Dear colleague,

Variable-range hopping in a disordered film can give two conductivity laws, with exponents proportional to $T^{-1/4}$ and $T^{-1/2}$. Both follow from one hopping argument, once the density of states near the chemical potential is known. I derive that density first, then the two laws, and then the temperatures that bound the crossover between them.

\section*{Premises and conventions}

\begin{enumerate}
\item The states near the chemical potential $\mu$ are localised at random sites in three dimensions. Each holds at most one electron, and spin is left out. Amplitudes decay as $\exp(-r/\xi)$.
\item Electrons interact through the unscreened energy $a/r$, with $a=e^2/(4\pi\varepsilon)$. Here $e>0$ is the elementary charge and $\varepsilon$ the absolute permittivity of a uniform medium.
\item Energies $E$ are measured from $\mu$. The density of states $g(E)$, per volume and energy, is even in $E$. Without interaction it has the constant value $g_0$.
\item The zero-temperature $g(E)$ is used at every temperature considered.
\item Conduction proceeds by phonon-assisted single-electron hops, with a temperature-independent prefactor.
\end{enumerate}

\section*{Stability against one transfer}

Let $n_i=0$ or $1$ be the occupation of site $i$, $\phi_i$ its bare energy and $\bar n$ the compensating background charge per site, in units of $e$. The energy is
\begin{equation}
H=\sum_i\phi_i n_i+\sum_{i<j}\frac{a}{r_{ij}}(n_i-\bar n)(n_j-\bar n),
\end{equation}
and the one-electron energy of site $i$, before $\mu$ is subtracted, is
\begin{equation}
E_i=\frac{\partial H}{\partial n_i}=\phi_i+\sum_{j\neq i}\frac{a}{r_{ij}}(n_j-\bar n).
\end{equation}
Move an electron from an occupied site $i$ to an empty site $j$. Removing it changes the energy by $-E_i$. The energy of site $j$ was computed with site $i$ occupied, so adding the electron there now costs $E_j-a/r_{ij}$. A ground state therefore requires
\begin{equation}
E_j-E_i-\frac{a}{r_{ij}}>0 .
\end{equation}
The subtraction of $\mu$ cancels in this difference. From here on $E_j=E>0$ for the empty site and $E_i=-E'<0$ for the occupied one. The pair is forbidden if its separation is at most $a/(E+E')$.

\section*{The self-consistent gap}

Consider an empty site at energy $E$. If the positions of the occupied sites are taken as independent, the number of its forbidden partners follows a Poisson distribution with mean
\begin{equation}
M(E)=\int_0^\infty \frac{4\pi}{3}\,\frac{a^3}{(E+E')^3}\,g(E')\,dE' .
\end{equation}
A closure is needed to turn this mean into a density. I take each forbidden pair to be resolved by discarding one of its two members, each with probability $1/2$. A site with $n$ forbidden partners then survives with probability $2^{-n}$, and the average over the Poisson distribution is
\begin{equation}
\sum_{n=0}^{\infty}\frac{M^n e^{-M}}{n!}\,2^{-n}=e^{-M/2}.
\end{equation}
Hence $g=g_0e^{-M/2}$, or
\begin{equation}
\ln\frac{g(E)}{g_0}=-\frac{2\pi a^3}{3}\int_0^\infty\frac{g(E')}{(E+E')^3}\,dE' .
\end{equation}
By symmetry the same equation holds for an occupied site. Differentiation and multiplication by $E$ give
\begin{equation}
\frac{d\ln g}{d\ln E}=2\pi a^3E\int_0^\infty\frac{g(E')}{(E+E')^4}\,dE' .
\label{eq:log}
\end{equation}

Try $g=\gamma E^p$ near $E=0$, with $p\ge 0$. The left side of (\ref{eq:log}) is $p$. For $p<3$ the substitution $E'=Ex$ makes the leading part of the right side proportional to $E^{p-2}$. It diverges as $E\to0$ if $p<2$ and vanishes if $2<p<3$. For $p\ge3$ the right side also vanishes. A power law thus requires $p=2$. With
\begin{equation}
\int_0^\infty\frac{E'^2}{(E+E')^4}\,dE'=\frac{1}{3E}
\end{equation}
equation (\ref{eq:log}) becomes $2=2\pi a^3\gamma/3$. States outside the parabolic region change the right side by a term of order $E$, which vanishes in the limit. The result is
\begin{equation}
g(E)=\gamma E^2,\qquad
\gamma=\frac{3}{\pi a^3}=\frac{3}{\pi}\,\frac{(4\pi\varepsilon)^3}{e^6}.
\end{equation}
The power $2$ and the coefficient $\gamma$ follow from the stability condition and the closure together.

To join the gap to the background, I model $g$ as $\gamma E^2$ for $|E|\le\Delta$ and as $g_0$ for $|E|\ge\Delta$. Continuity fixes the half-width:
\begin{equation}
\gamma\Delta^2=g_0,\qquad \Delta=\left(\frac{\pi a^3g_0}{3}\right)^{1/2}.
\end{equation}

\section*{One hopping rule for both laws}

Let hops use the states with $|E|\le W$. Their concentration is
\begin{equation}
N(W)=2\int_0^W g(E)\,dE .
\end{equation}
I take the hop length $r$ to be the radius of a sphere that contains one such state on average, $(4\pi/3)r^3N(W)=1$, and assign the energy $W$ to the hop. Tunnelling contributes $2r/\xi$ to the exponent, because the rate contains the squared amplitude. Activation contributes $W/(k_BT)$. The band that conducts best minimises
\begin{equation}
S(W)=\frac{2}{\xi}\left[\frac{3}{4\pi N(W)}\right]^{1/3}+\frac{W}{k_BT},
\end{equation}
and $\ln\sigma=\mathrm{const}-\eta(T)$ with $\eta=\min_W S$.

Since $\partial S/\partial W=0$ at the minimum, differentiating $\eta$ with respect to $1/(k_BT)$ acts on the explicit temperature alone:
\begin{equation}
-\frac{d\ln\sigma}{d(1/k_BT)}=W .
\label{eq:slope}
\end{equation}
The hop energy is therefore the local slope of your Arrhenius plot.

\paragraph{Band inside the gap.} For $W\le\Delta$ we have $N=2\gamma W^3/3=2W^3/(\pi a^3)$, so $r=3^{1/3}a/(2W)$ and
\begin{equation}
S=\frac{\lambda}{W}+\frac{W}{k_BT},\qquad \lambda=\frac{3^{1/3}a}{\xi}.
\end{equation}
Setting $dS/dW=0$ gives $W=(\lambda k_BT)^{1/2}$. Both terms of $S$ are then equal, and
\begin{equation}
\eta=\left(\frac{T_{ES}}{T}\right)^{1/2},\qquad
k_BT_{ES}=4\lambda=\frac{3^{1/3}e^2}{\pi\varepsilon\xi}.
\label{eq:es}
\end{equation}
This is the Efros--Shklovskii law. Its hop energy is
\begin{equation}
W_{ES}=\frac12k_BT\left(\frac{T_{ES}}{T}\right)^{1/2}.
\end{equation}

\paragraph{Band wider than the gap.} For $W\ge\Delta$,
\begin{equation}
N=\frac{2\gamma\Delta^3}{3}+2g_0(W-\Delta)=2g_0u,\qquad u=W-\frac{2\Delta}{3}.
\end{equation}
The exponent becomes
\begin{equation}
S=Bu^{-1/3}+\frac{u}{k_BT}+\frac{2\Delta}{3k_BT},\qquad
B=\frac1\xi\left(\frac{3}{\pi g_0}\right)^{1/3}.
\end{equation}
The minimum lies at $u^{4/3}=Bk_BT/3$. There the first term is three times the second, so
\begin{equation}
\eta=\left(\frac{T_M}{T}\right)^{1/4}+\frac{2\Delta}{3k_BT},\qquad
k_BT_M=4^4\left(\frac B3\right)^3=\frac{4^4}{9\pi g_0\xi^3}.
\label{eq:mott}
\end{equation}
With $\Delta=0$ this is the Mott law, and its hop energy is
\begin{equation}
W_M=u=\frac14k_BT\left(\frac{T_M}{T}\right)^{1/4}.
\end{equation}
The gap adds $2\Delta/3$ to the hop energy and an activated term to the exponent.

\section*{The two ends of the crossover}

Each branch of $S(W)$ is convex. The slope of $S$ is continuous at $W=\Delta$, because $N$ and $dN/dW=2g$ are continuous there. The minimum is therefore unique. It sits at $W=\Delta$ when $\lambda/\Delta^2=1/(k_BT)$, that is, at
\begin{equation}
k_BT_g=\frac{\Delta^2}{\lambda}.
\end{equation}
Below $T_g$ the law (\ref{eq:es}) holds, and above $T_g$ equation (\ref{eq:mott}) holds.

A second temperature follows from extending the Efros--Shklovskii law upwards until its hop energy equals that of the Mott law:
\begin{equation}
\frac12\left(\frac{T_{ES}}{T_c}\right)^{1/2}=\frac14\left(\frac{T_M}{T_c}\right)^{1/4}.
\end{equation}
Multiplication by four and raising to the fourth power give $4^2\,T_{ES}^2/T_c^2=T_M/T_c$, so
\begin{equation}
T_c=\frac{4^2\,T_{ES}^2}{T_M}.
\end{equation}
By (\ref{eq:slope}) this is the temperature at which the two laws have equal Arrhenius slopes.

The two temperatures are related. From $\lambda^3=3a^3/\xi^3$ and $g_0=3\Delta^2/(\pi a^3)$ we get $g_0\xi^3=9\Delta^2/(\pi\lambda^3)$. With $k_BT_{ES}=4\lambda$ and (\ref{eq:mott}),
\begin{equation}
T_c=\frac{4^2\,(4\lambda)^2}{k_B}\,\frac{9\pi g_0\xi^3}{4^4}
=\frac{9^2\Delta^2}{k_B\lambda}=9^2\,T_g .
\end{equation}
At $T_c$ the matched hop energy is $(\lambda k_BT_c)^{1/2}=9\Delta$, well outside the parabolic gap. So $T_c$ marks the upper end of the crossover, where the Mott law has nearly been recovered. The ratio of the gap term to the Mott term in (\ref{eq:mott}) is $\Delta/(6W_M)$, which equals $1/(6\cdot9)$ at $T_c$ and falls as $T$ rises. The Efros--Shklovskii law itself begins at the lower end, $T_g=T_c/9^2$.

The hop energy that minimises $S(W)$ is compared here with those of the Efros--Shklovskii law and the Mott law without a gap, each extended over the whole temperature range. In the units $\Delta$ and $T_g$ no material parameter remains. The minimum follows the Efros--Shklovskii line up to $T_g$, leaves it there, and approaches the Mott line from above, while the two lines themselves cross only at $T_c$.

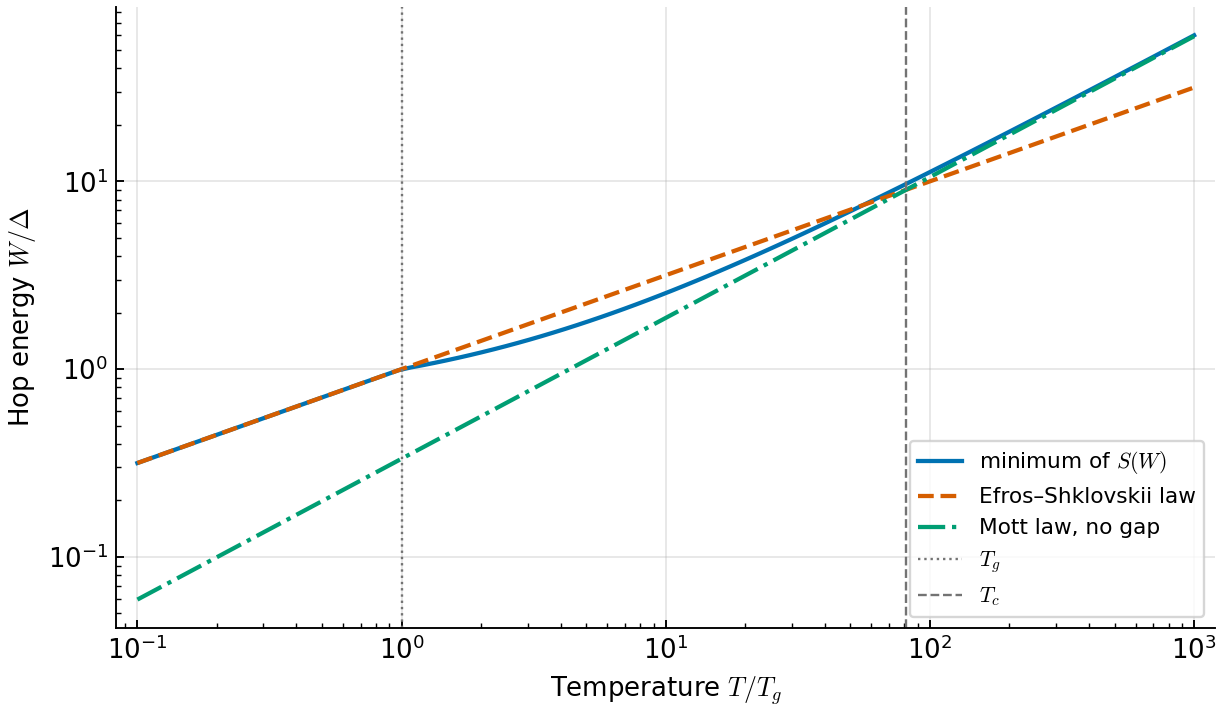

This matters when you extract an exponent from data. Define $s=-d\ln(W/k_BT)/d\ln T$, which is $1/2$ for (\ref{eq:es}) and $1/4$ for the pure Mott law. Above $T_g$, $u$ varies as $T^{3/4}$, so
\begin{equation}
s=1-\frac{3u/4}{u+2\Delta/3}.
\end{equation}
Since $u=\Delta/3$ at $T_g$, $s$ starts at $3/4$ just above $T_g$ and falls towards $1/4$. On the way it passes through $1/2$ at $u=4\Delta/3$, that is, at $T=4^{4/3}T_g$. In this model a local value $s=1/2$ at one temperature does not establish the Efros--Shklovskii law. A constant $s=1/2$ over an interval does. The jump at $T_g$ comes from the kink in the modelled $g(E)$.

\section*{Illustration: a low-density amorphous InGaZnO film}

Take a model film that stands for amorphous InGaZnO with low carrier density, cooled below 20 K. All its material parameters are assumed: relative permittivity 10, localisation length $\xi=$ 20 nm, background density of states $g_0=$ 10¹⁸ eV$^{-1}$\,cm$^{-3}$ and thickness 500 nm. The numbers below belong to this model.

The gap half-width is $\Delta=$ 1.77 meV. The characteristic temperatures are $T_{ES}=$ 482 K and $T_M=$ 1.31 × 10⁴ K. They give
\begin{center}
$T_c=4^2\,T_{ES}^2/T_M=$ 283 K \quad and \quad $T_g=T_c/9^2=$ 3.49 K.
\end{center}
The range below 20 K thus contains the lower end of the crossover, while $T_c$ lies above it. One temperature on each side of $T_g$ shows the difference:
\begin{center}
\begin{tabular}{lcc}
\hline
Temperature (K) & 2 & 10 \\
Equation used & (\ref{eq:es}) & (\ref{eq:mott}) \\
Hop energy $W$ (meV) & 1.34 & 2.48 \\
Hop length $r$ (nm) & 77.6 & 45.1 \\
Exponent $\eta$ & 15.5 & 7.39 \\
\hline
\end{tabular}
\end{center}
At both temperatures the sphere of diameter $2r$ is smaller than the film thickness, as the three-dimensional count requires. At 10 K the exponent consists of a Mott part 6.02 and a gap part 1.37. Cooling from 10 K to 2 K lowers the conductivity by a factor of 3420.

For this model film, a fit of the $T^{-1/2}$ law should use data below 3.49 K. Between there and 20 K, the form to fit is $\ln\sigma=\mathrm{const}-(T_M/T)^{1/4}-2\Delta/(3k_BT)$, with the same constant as below $T_g$.